\section*{Law of approach to saturation in a polycrystal}

A polycrystalline magnet in a strong field $H$ has a magnetisation $M$ slightly below its saturation value $M_s$. In each grain the crystal anisotropy pulls the magnetisation away from the field, and the measured $M$ averages the resulting tilts. For independent, randomly oriented grains this text derives
\begin{equation}
\frac{M}{M_s}=1-\frac{b}{H^2}+O(H^{-3}),
\label{law}
\end{equation}
\begin{equation}
b_{\rm cubic}=\frac{8}{105}\left(\frac{K_1}{\mu_0M_s}\right)^2,\qquad
b_{\rm uniaxial}=\frac{4}{15}\left(\frac{K}{\mu_0M_s}\right)^2 .
\label{bvalues}
\end{equation}
It also derives the $H^{-3}$ term, which depends on the sign of the anisotropy constant.

\section{Premises and conventions}

SI units are used. $M$ and $H$ are in A/m, anisotropy constants are in J/m$^3$, and $\mu_0M_s$ and $\mu_0H$ are in tesla. The premises are these.
\begin{enumerate}
\item Each grain is uniformly magnetised along a unit vector $\mathbf m$, with a fixed magnitude $M_s$. The field can turn $\mathbf m$ but cannot lengthen the magnetisation.
\item Every grain feels the same internal field $H\mathbf n$, where $\mathbf n$ is a unit vector. Exchange between grains and grain-to-grain variations of the dipolar field are left out. This is the meaning of ``independent''.
\item The crystal axes are randomly oriented: seen from the axes of a grain, $\mathbf n$ is uniformly distributed over the unit sphere when grains are weighted by volume.
\item Crystal anisotropy is the only source of tilt, and it is described by one constant $K$.
\item Each grain sits in a minimum of its energy.
\end{enumerate}

Let $x,y,z$ be the components of $\mathbf m$ along the crystal axes, so that $x^2+y^2+z^2=1$. The anisotropy energy density is $K e(\mathbf m)$, with
\begin{equation}
e_{\rm uniaxial}=x^2+y^2=1-z^2,\qquad
e_{\rm cubic}=s\equiv x^2y^2+y^2z^2+z^2x^2 .
\label{shapes}
\end{equation}
In the cubic case $K$ stands for $K_1$. Either sign of $K$ is allowed. The total energy density of a grain is
\begin{equation}
E=K e(\mathbf m)-\mu_0M_sH\,\mathbf n\cdot\mathbf m .
\label{energy}
\end{equation}
Division by $\mu_0M_sH$ leaves one dimensionless parameter:
\begin{equation}
\frac{E}{\mu_0M_sH}=\varepsilon e(\mathbf m)-\mathbf n\cdot\mathbf m,
\qquad \varepsilon=\frac{K}{\mu_0M_sH}.
\label{reduced}
\end{equation}
With the anisotropy field defined as $H_K=2|K|/(\mu_0M_s)$, one has $|\varepsilon|=H_K/(2H)$. The field is taken to satisfy $H\ge\frac32H_K$, that is $|\varepsilon|\le\frac13$. The expansion in powers of $1/H$ then uses $H\gg H_K$.

\section{Equilibrium of one grain}

Since $\mathbf m$ has fixed length, it can move only tangentially to the unit sphere. Let $\mathbf g(\mathbf m)$ be the tangential gradient of $e$:
\begin{equation}
\mathbf g=\nabla e-\mathbf m(\mathbf m\cdot\nabla e).
\label{gdef}
\end{equation}
The tangential gradient of $\mathbf n\cdot\mathbf m$ is $\mathbf n-(\mathbf n\cdot\mathbf m)\mathbf m$. Setting the tangential gradient of \eqref{reduced} to zero gives
\begin{equation}
\mathbf n-(\mathbf n\cdot\mathbf m)\mathbf m=\varepsilon\mathbf g(\mathbf m).
\label{balance}
\end{equation}
This is the balance of torques. The part of the field direction perpendicular to $\mathbf m$ equals $\varepsilon\mathbf g$. Because $\mathbf n$ has unit length, its part along $\mathbf m$ must be $\pm c$, where
\begin{equation}
c=\sqrt{1-\varepsilon^2g^2},\qquad g^2=\mathbf g\cdot\mathbf g .
\label{cosine}
\end{equation}

\subsection*{Which solution is the minimum?}

Move $\mathbf m$ along a great circle with arc length $t$. The second derivative of $-\mathbf n\cdot\mathbf m$ is $\mathbf n\cdot\mathbf m=\pm c$, and that of the anisotropy part is $\varepsilon e''$. The sign of their sum is settled by bounds on $g$ and $e''$.

Along a great circle, $e$ is a trigonometric polynomial in $t$, of degree at most 2 in the uniaxial and at most 4 in the cubic case. Its values lie between 0 and 1 for the uniaxial form. For the cubic form they lie between 0 and $\frac13$, because $s=\frac12(1-x^4-y^4-z^4)$ and $x^4+y^4+z^4\ge\frac13$ by the Cauchy--Schwarz inequality. Bernstein's inequality states that a real trigonometric polynomial of degree $n$ bounded in magnitude by $A$ has a derivative bounded by $nA$. Applied once and twice to $e$ minus its mid-range value, it gives
\begin{equation}
\text{uniaxial: } g\le1,\ |e''|\le2;\qquad
\text{cubic: } g\le\tfrac23,\ |e''|\le\tfrac83 .
\label{bounds}
\end{equation}
For $|\varepsilon|\le\frac13$ these bounds imply
\begin{equation}
\text{uniaxial: } |\varepsilon e''|\le\tfrac23<\sqrt{\tfrac89}\le c;\qquad
\text{cubic: } |\varepsilon e''|\le\tfrac89<\sqrt{\tfrac{77}{81}}\le c .
\label{stable}
\end{equation}
The field term therefore decides the sign. Every solution with $\mathbf n\cdot\mathbf m=+c$ is a minimum, every solution with $-c$ is a maximum, and there are no saddles. On a sphere the number of minima minus saddles plus maxima is 2 when all stationary points are non-degenerate (Poincar\'e--Hopf theorem). A continuous function on the sphere has at least one minimum and one maximum, so here it has one of each.

Each grain thus has a single equilibrium state in this field range, whatever its history. The magnetisation curve has no hysteresis there. The state obeys
\begin{equation}
\mathbf n=c\,\mathbf m+\varepsilon\mathbf g(\mathbf m),\qquad \mathbf n\cdot\mathbf m=c .
\label{map}
\end{equation}

\section{Averaging over the grains}

The magnetisation along the field is $M=M_s\langle\mathbf n\cdot\mathbf m\rangle_{\mathbf n}$, with a uniform average over $\mathbf n$. Equation \eqref{map} gives $\mathbf n$ as an explicit function of $\mathbf m$, so it is convenient to integrate over $\mathbf m$ instead.

Let $J(\mathbf m)$ be the ratio of solid angles, $d\Omega_{\mathbf n}=J\,d\Omega_{\mathbf m}$. Each $\mathbf n$ has one non-degenerate minimum, so by the implicit function theorem $\mathbf m$ depends smoothly on $\mathbf n$ and $J$ cannot vanish. At $\varepsilon=0$ the two vectors coincide and $J=1$. By continuity $J$ stays positive. With $\langle\cdots\rangle$ denoting a uniform average over $\mathbf m$,
\begin{equation}
\frac{M}{M_s}=\langle cJ\rangle,\qquad \langle J\rangle=1 .
\label{change}
\end{equation}
The second relation says that the directions $\mathbf n$ cover the sphere once. Subtraction gives
\begin{equation}
1-\frac{M}{M_s}=\langle(1-c)J\rangle .
\label{full}
\end{equation}
No expansion has been made so far.

Now expand in $\varepsilon$. From \eqref{cosine},
\begin{equation}
1-c=\tfrac12\varepsilon^2g^2+O(\varepsilon^4).
\end{equation}
To first order \eqref{map} reads $\mathbf n=\mathbf m+\varepsilon\mathbf g$. Such a tangential displacement changes an area element by the factor
\begin{equation}
J=1+\varepsilon D+O(\varepsilon^2),\qquad D=\nabla_S\cdot\mathbf g=\nabla_S^2e,
\end{equation}
where $\nabla_S$ acts on the surface of the unit sphere. The product is
\begin{equation}
1-\frac{M}{M_s}=\frac{\varepsilon^2}{2}\langle g^2\rangle
+\frac{\varepsilon^3}{2}\langle g^2D\rangle+O(\varepsilon^4).
\label{series}
\end{equation}
The leading loss is quadratic for a simple reason: the tilt is proportional to $1/H$, and the cosine of a small tilt falls quadratically. What remains is to average two polynomials over the sphere.

\subsection*{A check through the energy}

The leading term also follows from the energy of a grain. To first order $\mathbf m=\mathbf n-\varepsilon\mathbf g$. Insert this into \eqref{energy}. The anisotropy energy falls by $K\varepsilon g^2$, while the field energy rises by $\frac12\mu_0M_sH\varepsilon^2g^2=\frac12K\varepsilon g^2$. The second-order correction to $\mathbf m$ does not affect this order, because $\mathbf m=\mathbf n$ makes the field energy stationary. With $g$ evaluated at $\mathbf n$, the minimum energy is
\begin{equation}
E_{\min}=Ke(\mathbf n)-\mu_0M_sH-\frac{K^2g^2}{2\mu_0M_sH}+O(H^{-2}).
\end{equation}
At a minimum, the change of $\mathbf m$ with $H$ does not contribute to $dE_{\min}/dH$, so this derivative equals $-\mu_0M_s\,\mathbf n\cdot\mathbf m$. Hence
\begin{equation}
\mathbf n\cdot\mathbf m=1-\frac{K^2g^2}{2(\mu_0M_sH)^2}+O(H^{-3}),
\end{equation}
whose average is the first term of \eqref{series}.

\section{Averages over the sphere}

For non-negative integers $i,j,k$ with sum $n$,
\begin{equation}
\langle x^{2i}y^{2j}z^{2k}\rangle=
\frac{(2i-1)!!\,(2j-1)!!\,(2k-1)!!}{(2n+1)!!},\qquad(-1)!!=1 .
\label{moments}
\end{equation}
To prove this, let $X,Y,Z$ be independent Gaussian variables of zero mean and unit variance. The mean of $X^{2i}Y^{2j}Z^{2k}$ is the numerator, since the mean of $X^{2i}$ is $(2i-1)!!$. In spherical coordinates the same mean factorises into the angular average times the mean of $r^{2n}$, which is
\begin{equation}
\sqrt{\frac2\pi}\int_0^\infty r^{2n+2}e^{-r^2/2}\,dr=(2n+1)!! .
\end{equation}
Division gives \eqref{moments}.

Two more relations save work. If $e$ is written as a homogeneous polynomial of degree $d$, Euler's theorem gives $\mathbf m\cdot\nabla e=d\,e$ on the unit sphere. Then \eqref{gdef} yields
\begin{equation}
g^2=|\nabla e|^2-d^2e^2 .
\label{gradrule}
\end{equation}
Separating the Laplacian into radial and angular parts gives
\begin{equation}
D=\nabla^2e-d(d+1)e .
\label{laprule}
\end{equation}

\section{Uniaxial grains}

Use $e=x^2+y^2$, for which $d=2$, $|\nabla e|^2=4e$ and $\nabla^2e=4$. With $e=1-z^2$,
\begin{equation}
g^2=4e(1-e)=4z^2(1-z^2),\qquad D=4-6e=6z^2-2 .
\end{equation}
Equation \eqref{moments} gives $\langle z^2\rangle=\frac13$, $\langle z^4\rangle=\frac15$ and $\langle z^6\rangle=\frac17$. Therefore
\begin{equation}
\langle g^2\rangle=4\left(\frac13-\frac15\right)=\frac8{15},
\end{equation}
\begin{equation}
\langle g^2D\rangle=4\langle8z^4-2z^2-6z^6\rangle
=4\left(\frac85-\frac23-\frac67\right)=\frac{32}{105}.
\end{equation}
Substitution into \eqref{series} gives
\begin{equation}
1-\frac{M}{M_s}=\frac4{15}\varepsilon^2+\frac{16}{105}\varepsilon^3+O(\varepsilon^4).
\label{uni}
\end{equation}

\section{Cubic grains}

Now $e=s$ and $d=4$. The $x$ component of $\nabla s$ is $2x(y^2+z^2)$, and the others follow by cyclic exchange. Write $q=x^2y^2z^2$. Squaring and adding the components gives
\begin{equation}
|\nabla s|^2=4\left[x^2y^2(x^2+y^2)+y^2z^2(y^2+z^2)+z^2x^2(z^2+x^2)\right]+24q .
\end{equation}
On the unit sphere $x^2+y^2=1-z^2$, and similarly for the other pairs. The square bracket is therefore $s-3q$, and
\begin{equation}
|\nabla s|^2=4s+12q,\qquad g^2=4s+12q-16s^2 .
\label{cubicg}
\end{equation}
The required averages follow from \eqref{moments}:
\begin{equation}
\langle s\rangle=3\cdot\frac1{15}=\frac15,\qquad
\langle q\rangle=\frac1{105}.
\end{equation}
Squaring $s$ gives $s^2=x^4y^4+y^4z^4+z^4x^4+2q$, where the cross terms were collected with $x^2+y^2+z^2=1$. Since $\langle x^4y^4\rangle=\frac1{105}$,
\begin{equation}
\langle s^2\rangle=\frac3{105}+\frac2{105}=\frac1{21}.
\end{equation}
The mean squared gradient is
\begin{equation}
\langle g^2\rangle=\frac45+\frac{12}{105}-\frac{16}{21}
=\frac{84+12-80}{105}=\frac{16}{105}.
\label{cubicmean}
\end{equation}
Half of it is the coefficient $8/105$.

For the next term, $\nabla^2s=4(x^2+y^2+z^2)=4$ on the unit sphere, so $D=4-20s$. Two further averages are needed. The product $qs$ consists of three terms of the type $x^4y^4z^2$, so
\begin{equation}
\langle qs\rangle=\frac{3\cdot9}{11!!}=\frac1{385}.
\end{equation}
The cube $s^3$ contains three terms of the type $x^6y^6$, six of the type $x^6y^4z^2$ with weight 3, and $x^4y^4z^4$ with weight 6:
\begin{equation}
\langle s^3\rangle=\frac{3\cdot15^2+18\cdot45+6\cdot27}{13!!}.
\end{equation}
Thus
\begin{equation}
C\equiv\frac12\langle g^2D\rangle
=\frac12\left[\frac{64}{105}-20\left(\frac4{21}+\frac{12}{385}-16\langle s^3\rangle\right)\right]
= 0.03836,
\end{equation}
and
\begin{equation}
1-\frac{M}{M_s}=\frac8{105}\varepsilon^2+C\varepsilon^3+O(\varepsilon^4).
\label{cub}
\end{equation}

\section{Reading the law}

Inserting $\varepsilon=K/(\mu_0M_sH)$ into the leading terms of \eqref{uni} and \eqref{cub} gives \eqref{law} with the coefficients \eqref{bvalues}. In terms of the anisotropy field,
\begin{equation}
b_{\rm uniaxial}=\frac{H_K^2}{15},\qquad b_{\rm cubic}=\frac{2H_K^2}{105}.
\end{equation}
At equal $|K|$ and $M_s$ the uniaxial coefficient is $7/2$ times the cubic one.

To leading order, a plot of $M$ against $1/H^2$ is a straight line with intercept $M_s$ and slope $-M_sb$. For cubic grains the slope yields
\begin{equation}
|K_1|=\mu_0M_s\sqrt{\frac{105\,b}{8}} .
\end{equation}
The sign of $K_1$ drops out because the leading term is quadratic. It enters through $C\varepsilon^3$: since $C>0$, a positive $K_1$ increases the loss and a negative one reduces it.

How does the sign of the anisotropy constant bend the magnetisation curve away from the straight line in $1/H^2$? For uniaxial grains, whose $\varepsilon^3$ coefficient is also positive, the plot compares the full average \eqref{change} for both signs of $K$ with the leading law, at fixed $|K|$ and $M_s$. As the field falls, the curve for $K>0$ drops below the line and the curve for $K<0$ stays above it, while towards high field all three merge.

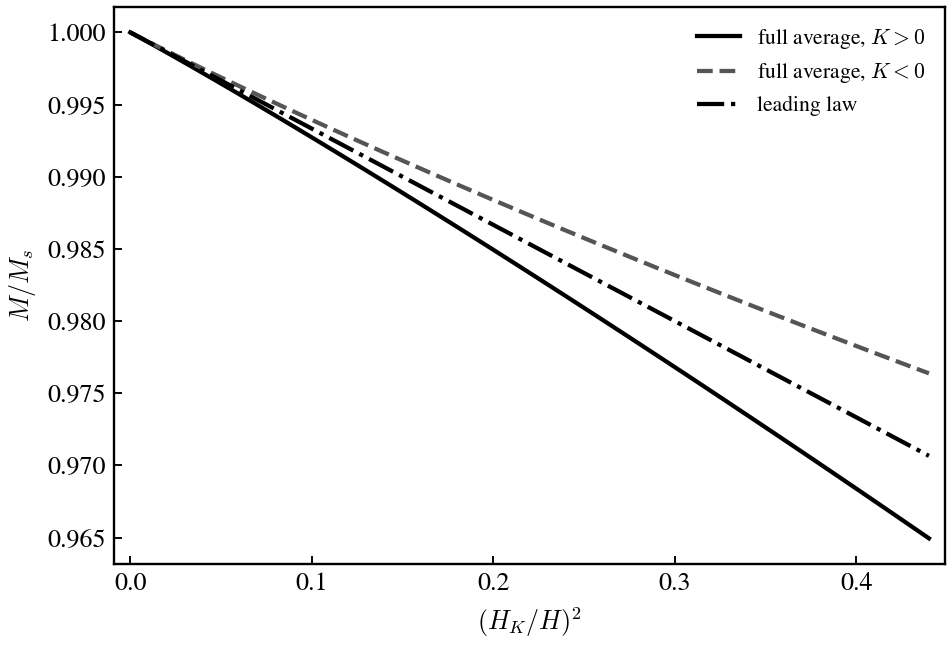

\section{Illustration: a model CoFe$_2$O$_4$ ceramic}

Consider a model of a CoFe$_2$O$_4$ ceramic made of independent, randomly oriented grains with cubic anisotropy. The assumed parameters are $K_1=200$ kJ/m$^3$ and $\mu_0M_s=0.5$ T. The internal field is $\mu_0H=6$ T. The results below belong to this model.

The anisotropy field is $\mu_0H_K=2K_1/M_s=1.01$ T. The applied condition $H\ge\frac32H_K$ is met, and the small parameter is
\begin{equation}
\varepsilon=\frac{K_1}{\mu_0M_sH}=0.0838.
\end{equation}
The coefficient, expressed in tesla, is $\mu_0\sqrt b=0.139$ T. The leading law gives the loss
\begin{equation}
1-\frac{M}{M_s}=\frac b{H^2}=535\ \text{parts per million},
\end{equation}
or $M_s-M=213$ A/m. The corresponding root-mean-square tilt, $\varepsilon\sqrt{\langle g^2\rangle}$, is 1.87 degrees.

Including $C\varepsilon^3$ changes the loss to 557 parts per million. For comparison, \eqref{full} can be integrated numerically without expansion. With polar angles $\theta,\phi$ of $\mathbf m$, the area factor is
\begin{equation}
J=\frac{1}{\sin\theta}\,\mathbf n\cdot\left(\frac{\partial\mathbf n}{\partial\theta}\times
\frac{\partial\mathbf n}{\partial\phi}\right),
\end{equation}
with $\mathbf n$ taken from \eqref{map}. The integral gives 557 parts per million. At this field the leading law agrees with the full average of the model within 5 percent, and the two-term result agrees within 1 percent.